\section*{Larkin--Pikin criterion for a compressible ferroelectric}

\subsection*{Statement}

An elastically isotropic solid has bulk modulus $K>0$, shear modulus $\mu>0$ and a one-component polarisation $P$ with short-range interactions. Its volume strain $e=\delta\ln V$ is positive on expansion, and the pressure $p$ is positive on compression. The strain couples to the polarisation through the energy density $g\,eP^2$. Specific heats are per volume, and statistics are classical.

Uniform and finite-wavevector dilatations respond with different moduli, $K$ and $M=K+4\mu/3$. Their difference defines the modulus $\kappa$:
\begin{equation}
\frac1\kappa=\frac1K-\frac1M,\qquad \kappa=\frac{KM}{M-K}.
\label{kappa}
\end{equation}

The \emph{reference solid} is the solid with the strains eliminated and the infinite-range part of the resulting interaction removed. Let its transition be continuous at $T_c$, with slope $T'=dT_c/d\ln V$. Let $\Delta C$ be the limit, on the ordered side, of the singular part of its specific heat. The transition of the real solid at constant pressure is of first order if
\begin{equation}
\frac{\Delta C}{T_c}\,T'^2>\kappa .
\label{crit}
\end{equation}
If $\Delta C$ diverges and $T'\neq0$, condition \eqref{crit} is met for every $\mu>0$, since $\kappa$ is then finite.

\subsection*{Problem: a memory oxide near its tricritical pressure}

A model ferroelectric memory oxide obeys the premises above and Landau theory. The quartic coefficient $b$ of its reference solid rises linearly with pressure:
\begin{equation}
\frac{2b}{a_0^2}=\lambda\,(p-p_L),\qquad \lambda>0 ,
\label{blin}
\end{equation}
where $a_0(T-T_c)P^2/2$ is the quadratic term. The moduli, $g$, $a_0$ and the positive sixth-order coefficient do not depend on pressure. At $p_L$ the reference solid is tricritical; the real solid is tricritical at another pressure, $p_t$.

The following readings were made up for this exercise and rounded as data are. All transitions listed are continuous. The quantity $j=\Delta C_p/T_c$ is the jump of the specific heat at constant pressure, divided by the transition temperature.

\begin{center}
\begin{tabular}{ccc}
$p$ (GPa) & $T_c$ (K) & $j$ (kJ\,m$^{-3}$\,K$^{-2}$)\\ \hline
1.2 & 431 & 3.52\\
1.5 & 413 & 1.67\\
1.8 & 396 & 1.07\\
2.1 & 377 & 0.80
\end{tabular}
\end{center}

The isothermal moduli in the paraelectric phase are $K=$ 148 $\pm$ 3 GPa and $\mu=$ 61 $\pm$ 1 GPa. The standard error is 0.5 K for each $T_c$ and 1.5\,\% for each $j$. These errors include rounding and are independent; the pressures are taken as free of error.

Find $T'$, $\kappa$, $\lambda$, $p_t$ and $p_L$, with their standard errors.

\subsection*{Solution}

Put $y_i=1/j_i$, $d_i=p_i-\bar p$ and $S=\sum_i d_i^2$, where a bar denotes the mean over the $n$ pressures of the table. Unweighted straight-line fits give
\begin{equation}
s=\frac{dT_c}{dp}=\frac1S\sum_i d_iT_{c,i},\qquad
\lambda=\frac1S\sum_i d_iy_i .
\label{fits}
\end{equation}
The parameters follow from
\begin{equation}
T'=-Ks,\quad X=\frac{T'^2}{\kappa},\quad
p_t=\bar p-\frac{\bar y}{\lambda},\quad
p_L=p_t-\frac{X}{\lambda}.
\label{inv}
\end{equation}
The slope of the transition line is $s=$ −59.7 K/GPa, and $X=$ 0.187 (kJ\,m$^{-3}$\,K$^{-2}$)$^{-1}$. The results are

\begin{center}
\begin{tabular}{lll}
Parameter & Value and standard error & Unit\\ \hline
$T'$ & 88.3 $\pm$ 2.1 & K per per cent of expansion\\
$\kappa$ & 417 $\pm$ 15 & GPa\\
$\lambda$ & 1.078 $\pm$ 0.020 & (GPa\,kJ\,m$^{-3}$\,K$^{-2}$)$^{-1}$\\
$p_t$ & 0.939 $\pm$ 0.010 & GPa\\
$p_L$ & 0.765 $\pm$ 0.014 & GPa\\
$p_t-p_L$ & 0.1734 $\pm$ 0.0058 & GPa
\end{tabular}
\end{center}

Between $p_L$ and $p_t$ the reference solid has a continuous transition and the real solid a first-order one. The left side of \eqref{crit} divided by $\kappa$ is
\begin{equation}
R(p)=\frac{p_t-p_L}{p-p_L},\qquad p>p_L .
\label{ratio}
\end{equation}
At the lowest pressure of the table $R=$ 0.399, below the threshold. At $p_t$ it is unity, and midway between $p_L$ and $p_t$ it is twice as large.

\subsection*{Proof of the criterion}

\textbf{Elastic energies.} The elastic energy density is $Ke^2/2+\mu\sum_{ij}(e_{ij}-\delta_{ij}e/3)^2$. A longitudinal wave has $e_{ij}=e\,\hat q_i\hat q_j$, so $\sum_{ij}e_{ij}^2=e^2$ and the energy density is $Me^2/2$. Transverse waves carry no dilatation and decouple from $P^2$. Uniform shear decouples too, so a uniform dilatation costs $Ke^2/2$.

\textbf{Elimination of strain.} Let $\phi$ and $\psi$ be the volume averages of $P^2$ and $P^4$. The uniform part $Ke^2/2+pe+ge\phi$ is quadratic in $e$, and integrating over $e$ leaves $-\frac{1}{2}(p+g\phi)^2/K$, apart from a term independent of $P$. Each finite-$q$ dilatation contributes $-\frac{1}{2}(g^2/M)|(P^2)_q|^2$. By Parseval's theorem these terms sum to $-\frac{1}{2}(g^2/M)(\psi-\phi^2)$. Together,
\begin{equation}
\Delta h=-\frac{gp}{K}\phi-\frac{1}{2}\left(\frac{p^2}{K}+\frac{g^2}{M}\psi+\frac{g^2}{\kappa}\phi^2\right) .
\label{elim}
\end{equation}
The term in $\psi$ is local and belongs to the reference solid. The term in $\phi^2$ couples all points of the sample equally; it is the infinite-range part.

\textbf{Auxiliary strain.} A Gaussian integral over a variable $w$ with weight $\exp[-V(\kappa w^2/2+gw\phi)/k_BT]$ reproduces the factor $\exp[Vg^2\phi^2/(2\kappa k_BT)]$, up to a constant. Let $f_L(T,\omega)$ be the free energy density of the reference solid with the term $g\omega P^2$ added. For a large sample the free energy density of the real solid is, apart from terms independent of $P$, the minimum over $w$ of
\begin{equation}
\Phi(w)=\frac{\kappa w^2}{2}+f_L\!\left(T,\,w-\frac pK\right),
\label{phi}
\end{equation}
provided that $\Phi$ grows at large $|w|$. At the minimum $\kappa w=-g\langle\phi\rangle$.

\textbf{Stability.} Let $f_L$ depend on $\omega$ through a singular part $f_s(T-T_c(\omega))$, with $T_c$ linear in $\omega$ and slope $T'$. Since $f_s''\to-\Delta C/T_c$ on the ordered side,
\begin{equation}
\Phi''(w)\to\kappa-\frac{\Delta C}{T_c}T'^2 .
\label{stab}
\end{equation}
At a continuous transition the minimising $w$ would pass continuously through the point where $T=T_c(w-p/K)$. There $\Phi'=0$. If \eqref{crit} holds, $\Phi''<0$ on the ordered side, so $\Phi$ falls towards that side and the point is not a minimum. The minimising $w$ therefore jumps past it, and $\langle\phi\rangle$ jumps with it. The transition is of first order.

\subsection*{Proof of the inversion formulas}

In Landau theory the added term $g\omega P^2$ shifts $T_c$ by $-(2/a_0)g\omega$, hence $T'=-(2/a_0)g$. By \eqref{elim} pressure acts as $\omega=-p/K$. At a continuous transition $\langle\phi\rangle=0$ and $w=0$, so $s=-T'/K$.

For uniform $P$ the infinite-range term changes the quartic coefficient from $b$ to
\begin{equation}
b_*=b-\frac{2}{\kappa}g^2=b-\frac{(a_0T')^2}{2\kappa}.
\label{bstar}
\end{equation}
For $b_*>0$ the minimum of $a_0(T-T_c)P^2/2+b_*P^4/4+cP^6/6$ is $-a_0^2(T-T_c)^2/(4b_*)$ to leading order just below $T_c$. The jump is thus $\Delta C_p=T_ca_0^2/(2b_*)$. The same step for the reference solid gives $\Delta C=T_ca_0^2/(2b)$. Therefore
\begin{equation}
y=\frac{T_c}{\Delta C_p}=\frac{2b}{a_0^2}-\frac{T'^2}{\kappa}=\lambda(p-p_L)-X=\lambda(p-p_t).
\label{line}
\end{equation}
The zero of the fitted line is $p_t$, and $p_t-p_L=X/\lambda$. This proves \eqref{inv}. Dividing $X$ by $2b/a_0^2$ gives \eqref{ratio}.

For $b_*<0$ the states $P=0$ and $P^2=-3b_*/(4c)$ have equal energy at $a_0(T-T_c)=-b_*P^2/4$, with this value of $P^2$. The polarisation jumps there, in accord with \eqref{crit}, which reads $b_*<0$ in Landau theory.

At which pressures is the transition of the real solid of first order although that of the reference solid is continuous? The plot shows the scaled quartic coefficients $2b/a_0^2$ and $2b_*/a_0^2$ from the fit, with the moduli fixed at $K=$ 148 GPa and $\mu=$ 61 GPa, together with the readings $1/j$. The line of the reference solid crosses zero at $p_L=$ 0.765 GPa and the parallel, lower line of the real solid at $p_t=$ 0.939 GPa; between these pressures $b>0$ but $b_*<0$, which is the window asked for.

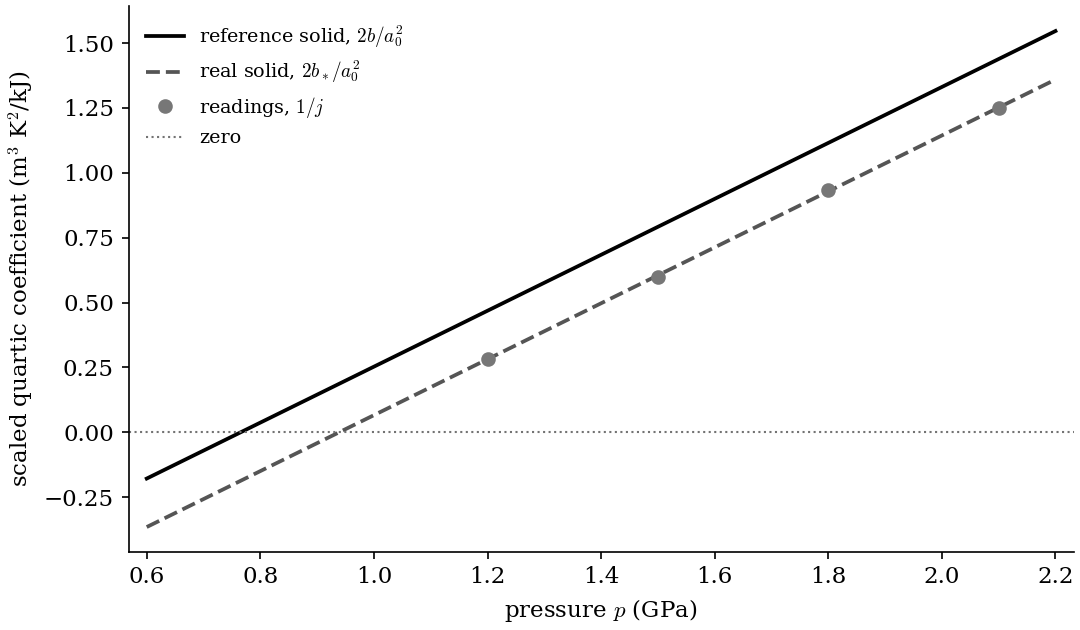

\textbf{Fixed volume is a different condition.} Holding the total volume fixed leaves the term $+\frac{1}{2}(g^2/M)\phi^2$ in the energy. The quartic coefficient for uniform $P$ is then $b+(2/M)g^2$, and the jump $\Delta C_V$ obeys
\begin{equation}
\frac{T_c}{\Delta C_V}=\frac{T_c}{\Delta C}+\frac{T'^2}{M}.
\label{cv}
\end{equation}
At the threshold $T_c/\Delta C=T'^2/\kappa$, so $T_c/\Delta C_V=T'^2/K$. A criterion written with $\Delta C_V$ thus has $K$ in place of $\kappa$.

\subsection*{How errors in the data carry through}

All errors are propagated to first order. Let $r$ be the relative error of $j$, and $\sigma_T$ that of one transition temperature in kelvin. Then $y_i$ has the error $ry_i$, and \eqref{fits} gives
\begin{equation}
\sigma_s=\frac{\sigma_T}{\sqrt S},\qquad
\sigma_\lambda=\frac rS\Big(\sum_i d_i^2y_i^2\Big)^{1/2}.
\label{slopeerr}
\end{equation}

\textbf{Elastic part.} Inserting $T'=-Ks$ into $X$ gives $X=K(M-K)s^2/M$. Its logarithmic derivatives with respect to $s$, $K$ and $\mu$ are two, $(M-K)/M$ and $K/M$. Hence
\begin{equation}
\left(\frac{\sigma_X}{X}\right)^2=\left(\frac{2\sigma_s}{s}\right)^2+\left(\frac{M-K}{M}\frac{\sigma_K}{K}\right)^2+\left(\frac KM\frac{\sigma_\mu}{\mu}\right)^2 .
\label{xerr}
\end{equation}
The errors of $T'$ and $\kappa$ cannot be combined as if independent, because both contain $K$. Taken singly they are
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_{T'}}{T'}\right)^2&=\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_K}{K}\right)^2,\\
\left(\frac{\sigma_\kappa}{\kappa}\right)^2&=\left(\frac{K+M}{M}\frac{\sigma_K}{K}\right)^2+\left(\frac KM\frac{\sigma_\mu}{\mu}\right)^2 .
\end{aligned}
\label{tkerr}
\end{equation}

\textbf{Tricritical pressures.} Both have the form $\pi=\bar p-(\bar y+x)/\lambda$, with $x=0$ for $p_t$ and $x=X$ for $p_L$. Differentiation gives
\begin{equation}
\frac{\partial\pi}{\partial y_i}=-\frac{h_i(\pi)}{\lambda},\qquad
h_i(\pi)=\frac1n+\frac{(\pi-\bar p)d_i}{S},\qquad
\frac{\partial\pi}{\partial x}=-\frac1\lambda .
\label{sens}
\end{equation}
With $\sigma_x=0$ for $p_t$ and $\sigma_x=\sigma_X$ for $p_L$,
\begin{equation}
\sigma_\pi=\frac1\lambda\Big[r^2\sum_i h_i(\pi)^2y_i^2+\sigma_x^2\Big]^{1/2}.
\label{pierr}
\end{equation}
The reference pressure $p_L$ is the less certain of the two: it lies further from the data and also takes up the error of $X$.

\textbf{Width of the first-order window.} The errors of $p_t$ and $p_L$ are correlated through the $y_i$. The width $D=p_t-p_L=X/\lambda$ is therefore treated directly:
\begin{equation}
\left(\frac{\sigma_D}{D}\right)^2=\left(\frac{\sigma_X}{X}\right)^2+\left(\frac{\sigma_\lambda}{\lambda}\right)^2 .
\label{derr}
\end{equation}
The slope of $T_c$ contributes 2.5\,\% to this relative error, the caloric slope 1.9\,\%, the bulk modulus 0.72\,\% and the shear modulus 1.1\,\%, added in quadrature. The largest share comes from the transition temperatures, whose slope enters squared. The width is 30 times its standard error, so within the model these data resolve the shift of the tricritical pressure caused by the difference between uniform and finite-wavevector strain.